# Temperature-jump resistance of a wafer–susceptor gap

A susceptor at temperature $T_1$ faces a wafer at $T_2$ across a gas-filled gap of width $d$. The aim is the conductive heat flux $q$ from susceptor to wafer, with $\Delta T=T_1-T_2$. The result will be

$$q=\frac{k\,\Delta T}{d+g_1+g_2},\qquad g_i=\frac{2-a_i}{a_i}\,\frac{2\gamma}{\gamma+1}\,\frac{\lambda}{\mathrm{Pr}} .$$

At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. The surfaces are parallel, the heat flow is steady and one-dimensional, and the gas has no bulk motion. The pressure $p$ is uniform. Radiation is not counted in $q$.
2. The gas is ideal and dilute, with molecular mass $m$. Its viscosity $\mu$ and conductivity $k$ depend on temperature but not on pressure.
3. $|\Delta T|\ll T$, where $T=(T_1+T_2)/2$. Properties are evaluated at $T$, and terms of second order in $\Delta T/T$ are dropped.
4. Fourier's law describes the gas across the gap. Its temperature profile, extended to surface $i$, gives the gas temperature $T_{g,i}$, which may differ from $T_i$.
5. Molecules arriving at a surface have the velocity distribution of the conducting gas, extended up to that surface.
6. Each surface has an energy accommodation coefficient $a_i$, with $0<a_i\le 1$, defined in Step 3. It applies to the total molecular energy.

The heat capacity ratio is $\gamma$, and $\mathrm{Pr}=\mu c_p/k$ with $c_p$ per unit mass. The mean free path is defined through the viscosity:

$$\lambda=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}} .$$

This is equivalent to $\mu=\tfrac12\rho\bar c\lambda$, with $\rho=pm/(k_BT)$ and $\bar c=\sqrt{8k_BT/(\pi m)}$. Another definition of $\lambda$ would change the numerical factor in $g_i$.

## Step 1: What does a stream of molecules carry?

Let $w$ be the velocity component towards a surface. For a Maxwellian gas of number density $n=p/(k_BT)$, the number arriving per area and time is

$$\Gamma=n\int_0^\infty w\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mw^2/(2k_BT)}\,dw=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT}} .$$

**Predict:** is the mean translational energy of an arriving molecule $\tfrac32k_BT$, or more?

It is more, because the factor $w$ favours fast molecules. The flux-weighted mean of $\tfrac12mw^2$ is

$$\frac{\int_0^\infty \tfrac12 mw^3e^{-mw^2/(2k_BT)}dw}{\int_0^\infty we^{-mw^2/(2k_BT)}dw}=k_BT .$$

The two tangential components add $\tfrac12k_BT$ each, so the translational total is $2k_BT$.

Internal energy is independent of velocity in equilibrium. Its heat capacity per molecule is $c_v-\tfrac32k_B$, where $c_v$ is here the total heat capacity per molecule at constant volume. The energy carried per arriving molecule therefore changes with temperature at the rate

$$C=2k_B+c_v-\tfrac32k_B=c_v+\tfrac12k_B .$$

For an ideal gas $c_v=k_B/(\gamma-1)$, hence

$$C=\frac{\gamma+1}{2(\gamma-1)}\,k_B .$$

## Step 2: How does conduction change the arriving stream?

Let $Q$ be the net energy flux from the gas into the surface. To first order in the temperature gradient, the distribution is $f=f_0(1+\varphi)$. Here $f_0$ is a Maxwellian at $T_g$, and $\varphi$ is $w$ times a function of speed and internal energy.

**Predict:** what share of $Q$ is carried by the correction $\varphi$ among the molecules moving towards the surface?

The answer follows from parity:

- $f_0$ is even in $w$, so its net energy flux over all $w$ is zero. The whole of $Q$ comes from $\varphi$.
- $\varphi$ is odd in $w$, so $w\varphi f_0$ is even. The half-range $w>0$ contributes half of the full integral, namely $Q/2$.
- The same argument applied to number flux gives half of zero, since there is no bulk motion. The arriving number flux stays $\Gamma$.

Write $e(T)$ for the energy per molecule in a Maxwellian stream, so that $de/dT=C$. The arriving energy flux is

$$E_{\rm in}=\Gamma e(T_g)+\tfrac12Q .$$

## Step 3: The energy balance at one surface

In steady state as many molecules leave the surface as arrive. Let $E_{\rm out}$ be the energy flux they carry away. Had they come fully to the surface temperature $T_s$, it would be $\Gamma e(T_s)$. The accommodation coefficient is defined by

$$E_{\rm in}-E_{\rm out}=a\,[E_{\rm in}-\Gamma e(T_s)] .$$

The left side is the net flux $Q$. Inserting $E_{\rm in}$ and linearising $e(T_g)-e(T_s)=C(T_g-T_s)$ gives

$$Q=a\left[\tfrac12Q+\Gamma C(T_g-T_s)\right].$$

**Predict:** solve for the temperature jump. Does it vanish when $a=1$?

Collecting the terms in $Q$ gives $Q(1-a/2)=a\Gamma C(T_g-T_s)$, so

$$T_g-T_s=\frac{2-a}{2a}\,\frac{Q}{\Gamma C} .$$

At $a=1$ the jump is $Q/(2\Gamma C)$, which is not zero while heat flows. Full accommodation sets the temperature of the departing molecules, while the arriving ones still carry the energy of the gas.

## Step 4: Turn the jump into a length

Write the jump as $T_g-T_s=gQ/k$. The length $g$ is the distance behind the surface at which the extended linear gas profile would reach $T_s$. Comparison with Step 3 gives

$$g=\frac{2-a}{2a}\,\frac{k}{\Gamma C} .$$

Now substitute $k=\mu c_p/\mathrm{Pr}$ with $c_p=\dfrac{\gamma}{\gamma-1}\dfrac{k_B}{m}$:

$$\frac{k}{\Gamma C}=\frac{\mu}{\mathrm{Pr}}\,\frac{\gamma}{\gamma-1}\,\frac{k_B}{m}\cdot\frac{\sqrt{2\pi mk_BT}}{p}\cdot\frac{2(\gamma-1)}{(\gamma+1)k_B}
=\frac{2\gamma}{\gamma+1}\,\frac{1}{\mathrm{Pr}}\,\frac{\mu}{p}\sqrt{\frac{2\pi k_BT}{m}} .$$

The definition of $\lambda$ gives $\dfrac{\mu}{p}\sqrt{\dfrac{2\pi k_BT}{m}}=2\lambda$. This factor 2 cancels the 2 in $2a$, leaving

$$g=\frac{2-a}{a}\,\frac{2\gamma}{\gamma+1}\,\frac{\lambda}{\mathrm{Pr}} .$$

## Step 5: Put the two surfaces together

**Predict:** the same $q$ crosses the susceptor surface, the gas and the wafer surface. How do the three temperature drops combine?

They add, as in a series circuit. At the wafer heat enters the surface, so $Q=q$. At the susceptor heat leaves it, so $Q=-q$. Fourier's law with constant $k$ supplies the middle drop:

$$T_1-T_{g,1}=\frac{qg_1}{k},\qquad T_{g,1}-T_{g,2}=\frac{qd}{k},\qquad T_{g,2}-T_2=\frac{qg_2}{k} .$$

Their sum is $\Delta T=q(d+g_1+g_2)/k$, and therefore

$$\boxed{q=\frac{k\,\Delta T}{d+g_1+g_2}},\qquad \mathcal R=\frac{\Delta T}{q}=\frac{d}{k}+\frac{g_1+g_2}{k} .$$

Here $\mathcal R$ is the thermal resistance for unit area. Its second term is the temperature-jump resistance.

## Step 6: The two pressure limits

**Predict:** which quantities in the boxed formula depend on pressure at fixed $T$?

By premise 2, $k$ and $\mu$ do not. The path $\lambda$ varies as $1/p$, and so do $g_1$ and $g_2$.

**High pressure.** The jump lengths tend to zero, and

$$q\to\frac{k\,\Delta T}{d} .$$

**Low pressure.** The jump lengths outgrow $d$. Using the form of $g$ with $\Gamma C$,

$$q\to\frac{k\,\Delta T}{g_1+g_2}=\frac{\Gamma C\,\Delta T}{\dfrac{2-a_1}{2a_1}+\dfrac{2-a_2}{2a_2}}=\frac{\Gamma C\,\Delta T}{\dfrac1{a_1}+\dfrac1{a_2}-1} .$$

Since $\Gamma\propto p$, this flux is proportional to $p$. It contains neither $d$ nor $k$.

**A check without Fourier's law.** Suppose molecules cross the gap without colliding. Let the stream leaving the susceptor carry energy corresponding to temperature $\theta_1$, and the stream leaving the wafer $\theta_2$. Accommodation requires

$$\theta_1=a_1T_1+(1-a_1)\theta_2,\qquad \theta_2=a_2T_2+(1-a_2)\theta_1 .$$

**Predict:** solve for $\theta_1-\theta_2$.

Elimination gives

$$\theta_1-\theta_2=\frac{a_1a_2\,\Delta T}{a_1+a_2-a_1a_2}=\frac{\Delta T}{1/a_1+1/a_2-1} .$$

The net flux $\Gamma C(\theta_1-\theta_2)$ equals the low-pressure limit above. The boxed formula thus joins the continuum and collisionless results. Calling these limiting fluxes $q_c$ and $q_f$, the sum of resistances reads

$$\frac1q=\frac1{q_c}+\frac1{q_f} .$$

## Numerical illustration: argon in a narrow gap

Argon at 500 Pa fills a gap of 30 µm. The susceptor is at 605 K and the wafer at 595 K, so $\Delta T/T$ is 0.0167. The atomic mass is 39.95 amu. With translational energy alone, $c_v=\tfrac32k_B$ and $\gamma=5/3$.

The remaining inputs are assumed model parameters: a viscosity of 4 × 10⁻⁵ Pa s, a Prandtl number of 0.67, and accommodation coefficients of 0.8 at the susceptor and 0.9 at the wafer. The results below belong to this model gas and these model surfaces.

**Predict:** will the gas layer or the pair of surface jumps supply more of the resistance?

First, $k=\mu c_p/\mathrm{Pr}$ gives 0.0311 W m⁻¹ K⁻¹, and the definition of $\lambda$ gives 35.4 µm. The formulas of Steps 4 and 5 then yield:

| Part | Equivalent length (µm) | Temperature drop (K) |
|---|---:|---:|
| Susceptor jump | 99.2 | 4.72 |
| Gas layer | 30 | 1.43 |
| Wafer jump | 80.8 | 3.85 |

The jumps supply more of the resistance, because $g_1+g_2>d$. The conductive flux and resistance are

- $q$ = 1480 W m⁻²,
- $\mathcal R$ = 0.00676 m² K W⁻¹.

For comparison, the continuum limit $q_c$ is 1.04 × 10⁴ W m⁻² and the collisionless limit $q_f$ is 1730 W m⁻². Because $\lambda$ exceeds $d$ here, premises 4 and 5 serve as a model that joins these two derived limits.

**Predict:** at what pressure would the flux be half of $q_c$?

That requires $g_1+g_2=d$. Since $g_1+g_2\propto1/p$, the pressure is $p(g_1+g_2)/d$, evaluated with the present values: 3000 Pa.

Pressure is varied in the plot of $q$ and its two limits, for the same model argon and a gap of 30 µm, with the surfaces held at 605 K and 595 K and the accommodation coefficients at 0.8 and 0.9. The flux follows $q_f$ at low pressure and levels off towards $q_c$ at high pressure. The limits cross at the marked pressure, where $q$ is half of either one.

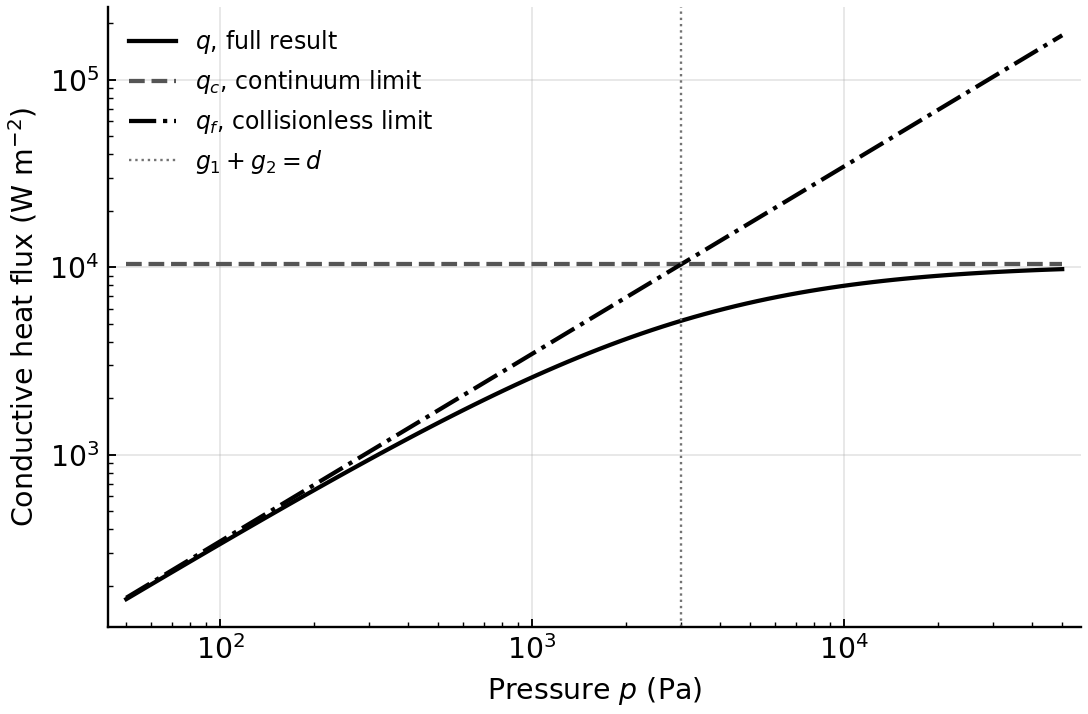

